Appendix A. The coning theorem and the holonomy of the Hopf fibration

A.1 Premises and conventions

Rotations are active and right-handed, and R_a(α) is the rotation through the angle α about the unit vector a. The orientation of a rigid body is the matrix R(t) ∈ SO(3) that carries the fixed unit vectors x, y, z into the body axes e₁, e₂, e₃. The distinguished body axis is n = e₃. A prime denotes d/dt. The angular velocity ω is defined by e_k′ = ω × e_k, and its body components are ω_k = ω·e_k. There are three premises for 0 ≤ t ≤ T.

(i) R(t) is continuous and piecewise smooth.

(ii) The axis traces a closed curve C on the unit sphere S², so that n(T) = n(0) = n₀.

(iii) The body has no angular velocity along this axis: ω₃ = 0. Such a motion is called twist-free.

From n′ = ω × n it follows that n × n′ = ω − ω₃n, or

ω = n × n′ + ω₃n.   (A1)

Under (iii), the path of n and the initial orientation therefore determine the whole motion. We keep ω₃ in the formulas and state where (iii) is imposed.

A piecewise smooth curve has zero area, so some pair of antipodal points lies off C. We choose these as the poles ±z. The polar angle θ and the azimuth φ of n can then be followed continuously along C, and φ changes by a multiple of 2π over the circuit.

A.2 The angle about the axis

Write the orientation with Euler angles that are continuous in t:

R = R_z(φ) R_y(θ) R_z(ψ),   n = (sin θ cos φ, sin θ sin φ, cos θ).   (A2)

On differentiation, each factor contributes its rate times its axis, the axis being carried along by the factors to its left. Thus ω = φ′z + θ′R_z(φ)y + ψ′n. Projection on the body axes gives

ω₁ = θ′ sin ψ − φ′ sin θ cos ψ,
ω₂ = θ′ cos ψ + φ′ sin θ sin ψ,
ω₃ = ψ′ + φ′ cos θ.   (A3)

Introduce χ = φ + ψ and factorise the orientation as

R = N(n) R_z(χ),   N(n) = R_z(φ) R_y(θ) R_z(−φ).   (A4)

The matrix N is unchanged by φ → φ + 2π. It is therefore a function of n and returns to its initial value at t = T, so the net rotation of the body is contained in χ. The last line of (A3) gives χ′ = ω₃ + (1 − cos θ)φ′, which integrates to

χ(T) − χ(0) = ∫₀ᵀ ω₃ dt + Ω,   Ω = ∮_C (1 − cos θ) dφ.   (A5)

As a line integral, Ω depends on the oriented curve and is independent of the speed of traversal.

A.3 The solid angle and the theorem in SO(3)

In Cartesian components the integrand of Ω is

(1 − cos θ) dφ = (n_x dn_y − n_y dn_x)/(1 + n_z).

This form is smooth everywhere except at the south pole, and its exterior derivative is the area element sin θ dθ ∧ dφ. A simple curve C divides the sphere into two regions, and Stokes' theorem applies to the one without the south pole. If that region lies to the left of the direction of travel, seen from outside the sphere, Ω is its area. If it lies to the right, Ω is minus its area, which equals the area on the left minus 4π. In both cases Ω is, modulo 4π, the solid angle enclosed on the left of C. For a curve that crosses itself we take (A5) as the definition of the signed solid angle.

Now impose (iii). Equations (A4) and (A5) give R(T) = N(n₀) R_z(χ(0) + Ω) = R(0) R_z(Ω). Conjugating a rotation by R(0) carries its axis z into n₀ and preserves its angle, so

R(T) = R(0) R_z(Ω) = R_n₀(Ω) R(0).   (A6)

This is the coning theorem: under premises (i) to (iii), the body returns rotated about its own axis through the enclosed solid angle. A circuit that is counterclockwise seen from outside gives a counterclockwise rotation.

A.4 The lift to SU(2) and the Hopf fibration

Let σ denote the Pauli matrices. The relation U(v·σ)U† = (Rv)·σ, for all vectors v, assigns a rotation R to each U ∈ SU(2). The matrices U and −U give the same rotation, and exp(−iα a·σ/2) gives R_a(α). Once the sign of U(0) is chosen, the path R(t) has a unique continuous lift,

U = exp(−iφσ_z/2) exp(−iθσ_y/2) exp(−iψσ_z/2),

where the other sign corresponds to adding 2π to ψ. Differentiating factor by factor, as for (A3), gives

iU′ = ½ U (ω₁σ_x + ω₂σ_y + ω₃σ_z).   (A7)

The first column of U is the spinor ζ = (ζ₁, ζ₂), the image of spin up along z. The second column is then (−ζ₂*, ζ₁*), and |ζ₁|² + |ζ₂|² = 1. This identifies SU(2) with the unit sphere S³ in ℂ² = ℝ⁴. Since ζζ† = ½U(1 + σ_z)U† = ½(1 + n·σ), the spinor has spin up along n, and

n = ζ†σζ.   (A8)

Equation (A8) is the Hopf map S³ → S². Two unit spinors have the same n when they have the same projector, that is, when they differ by a phase factor. The fibre over n is thus the circle exp(iα)ζ, with unit tangent iζ.

With the Euclidean scalar product Re(ζ_a†ζ_b) of two spinors, the component of the velocity ζ′ along the fibre is Im(ζ†ζ′). The upper left element of U†U′, taken from (A7), is

ζ†ζ′ = −iω₃/2.   (A9)

Premise (iii) therefore says that ζ moves at right angles to the fibres. This condition defines the horizontal lift of C in the Hopf connection, and the phase factor between the ends of the lift is its holonomy.

Multiplying out the three factors of U gives

ζ = exp(−iχ/2) u(n),   u(n) = (cos(θ/2), exp(iφ) sin(θ/2)).

The spinor u returns to its initial value after the circuit, while χ increases by Ω according to (A5). The second column of U acquires the conjugate phase. Hence

ζ(T) = exp(−iΩ/2) ζ(0),   U(T) = U(0) exp(−iΩσ_z/2).   (A10)

The holonomy for spin up is the phase −Ω/2. A change of Ω by 4π leaves (A10) unchanged, so the choice of enclosed region is immaterial. For a great circle, Ω = 2π: the body returns to its initial orientation, while U changes sign.

A.5 Arbitrary spin

Let J be the angular momentum of spin j in units of ħ, with J_z|m⟩ = m|m⟩, and let G(t) represent U(t) on these states. Replacing σ/2 by J gives

iG′ = G (ω₁J_x + ω₂J_y + ω₃J_z),   G J_z G† = n·J.   (A11)

The states |m; t⟩ = G(t)|m⟩ have projection m along n(t). Because J_x and J_y have no diagonal elements, ⟨m; t|d/dt|m; t⟩ = −imω₃. A twist-free motion thus transports each of these states parallel to itself. By (A10), G(T) = G(0) exp(−iΩJ_z), and so

|m; T⟩ = exp(−imΩ) |m; 0⟩.   (A12)

The states |m, n⟩ = exp(imχ)|m; t⟩ are single-valued functions of n. Their Berry connection is i⟨m, n|d/dt|m, n⟩ = −mχ′ + mω₃ = −m(1 − cos θ)φ′, whose integral around C is the Berry phase

γ_m = −mΩ.   (A13)

Since m is an integer or a half-integer, the ambiguity of 4π in Ω changes γ_m by a multiple of 2π.

A.6 A spin 1 carried by a crystal

Take a spin 1 with the Hamiltonian

H(t) = ħD (n(t)·J)²,   D > 0,

where n is an axis fixed in a moving crystal and is twice continuously differentiable in t. A rotation of the crystal about n leaves H unchanged. We may therefore use the twist-free frame belonging to n(t), whatever the crystal's own angular velocity along n. In this section G and ω refer to that frame.

Write the normalised state as |Ψ⟩ = G exp(−iDJ_z²t)|η⟩. With (A11) and ω₃ = 0, the Schrödinger equation becomes

i|η⟩′ = W|η⟩,   W = −exp(iDJ_z²t) (ω₁J_x + ω₂J_y) exp(−iDJ_z²t).

The operators J_x and J_y change m by one, so they connect |0⟩ with |±1⟩ and have no element between |+1⟩ and |−1⟩. Define |b⟩ = (ω₁J_x + ω₂J_y)|0⟩, which is orthogonal to |0⟩ and has norm |ω|. Then

W = −[exp(iDt)|b⟩⟨0| + exp(−iDt)|0⟩⟨b|].

To bound the effect of W, introduce

K = (i/D)[exp(iDt)|b⟩⟨0| − exp(−iDt)|0⟩⟨b|].

Its derivative is K′ = W + L, where L is K with |b⟩ replaced by |b⟩′. The norm of |b⟩′ is |ω′|, because ω·e_k′ = 0 implies ω_k′ = ω′·e_k. The operator norms of W, K and L are consequently |ω|, |ω|/D and |ω′|/D. In the derivative of |η⟩ + iK|η⟩ the terms ∓iW|η⟩ cancel, leaving

(|η⟩ + iK|η⟩)′ = (iL + KW)|η⟩.

Integration and the triangle inequality give

‖η(T) − η(0)‖ ≤ ε,   ε = [|ω(0)| + |ω(T)| + ∫₀ᵀ (|ω′| + |ω|²) dt]/D.   (A14)

When a given motion is slowed uniformly, |ω| scales as 1/T and |ω′| as 1/T², so ε vanishes as 1/(DT). For an initial state Σ c_m|m; 0⟩, equations (A12) and (A14) yield

|Ψ(T)⟩ = Σ c_m exp(−iDm²T) exp(−imΩ) |m; 0⟩,   (A15)

with an error of norm at most ε. The levels m = ±1 share the dynamical phase −DT, and their Berry phases are γ₊₁ = −Ω and γ₋₁ = +Ω. The superposition with c₊₁ = c₋₁ = 1/√2 is therefore found in its initial state with probability

P = |½[exp(−iΩ) + exp(iΩ)]|² = cos²Ω.   (A16)

The error of P is at most 2ε, since the true and the approximate amplitude differ by at most ε and neither exceeds 1 in modulus.

A.7 Numerical illustration: an NV centre in a rotating diamond

We model the nitrogen-vacancy (NV) centre as the spin 1 of Section A.6, with an assumed splitting D/2π = 3 GHz, no magnetic field and no further couplings. Its axis is assumed to lie along the direction [1, 1, 1] in cubic crystal axes. The results below are those of this model.

The diamond makes one counterclockwise turn about its third cubic axis, which lies along z, at the rate ν/2π = 10 kHz, so T = 0.100 ms. The axis traces a cone with φ = νt and cos θ = 1/√3, or θ = 54.7°. Equation (A5) gives

Ω = 2π(1 − cos θ) = 2.655587 sr.

The crystal itself has ψ = 0 and ω₃ = ν cos θ, so its twist integral 2π cos θ and Ω add up in (A5) to the full turn 2π. The twist-free frame has ψ′ = −ν cos θ and ends rotated about n₀ through 152.2° relative to the crystal. For this frame (A3) gives |ω| = ν sin θ and |ω′| = ν² sin θ cos θ, and (A14) becomes

ε = (ν/D) sin θ [2 + 2π(sin θ + cos θ)] = 2.9 × 10⁻⁵.

The phases can also be obtained without the slow-motion limit. In the frame of the crystal, (A3) and (A11) give the constant Hamiltonian

H_c/ħ = DJ_z² − ν(cos θ J_z − sin θ J_x).

This frame returns to itself after one turn, since exp(−2πiJ_z) = 1 for spin 1. Let λ₊ and λ₋ be the eigenvalues of H_c/ħ near D − ν cos θ and D + ν cos θ. After removal of the dynamical phase, their eigenstates acquire the phases −(λ± − D)T ∓ 2π, where the last term selects the branch. Numerical diagonalisation gives -2.655594 rad and 2.655580 rad, which differ from the Berry phases −Ω and +Ω of (A13) by less than ε.

The deviations of the exact phases from the Berry phases fall in proportion to ν as the rotation is slowed, as the logarithmic plot of their magnitudes shows for one turn at fixed D/2π = 3 GHz and θ = 54.7°. The curves for m = +1 and m = −1 separate only when ν becomes comparable with D. At lower rates they run together, parallel to the bound ε and below it by a factor of about 4.2.

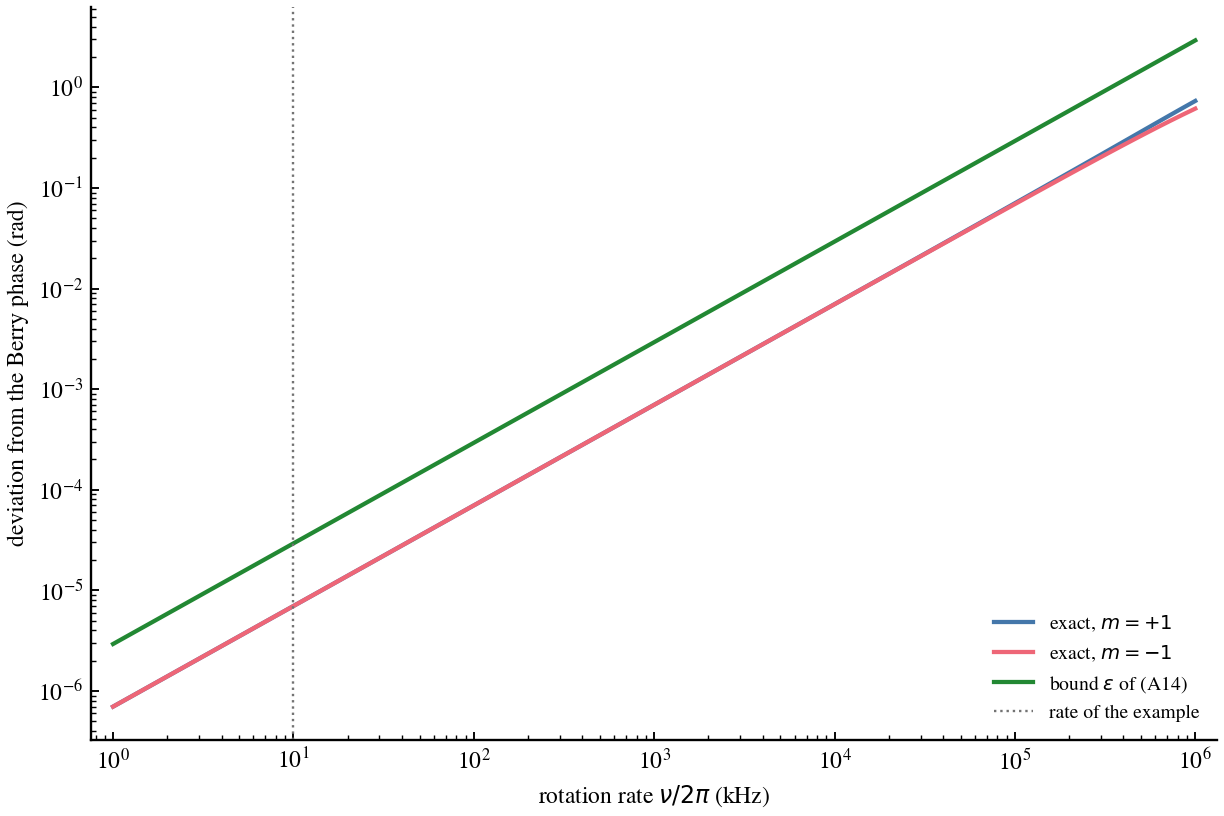

One turn of the diamond thus shifts the phase of m = +1 relative to m = −1 by γ₊₁ − γ₋₁ = −5.311 rad, and the equal superposition of these levels is recovered with probability P = cos²Ω = 0.782.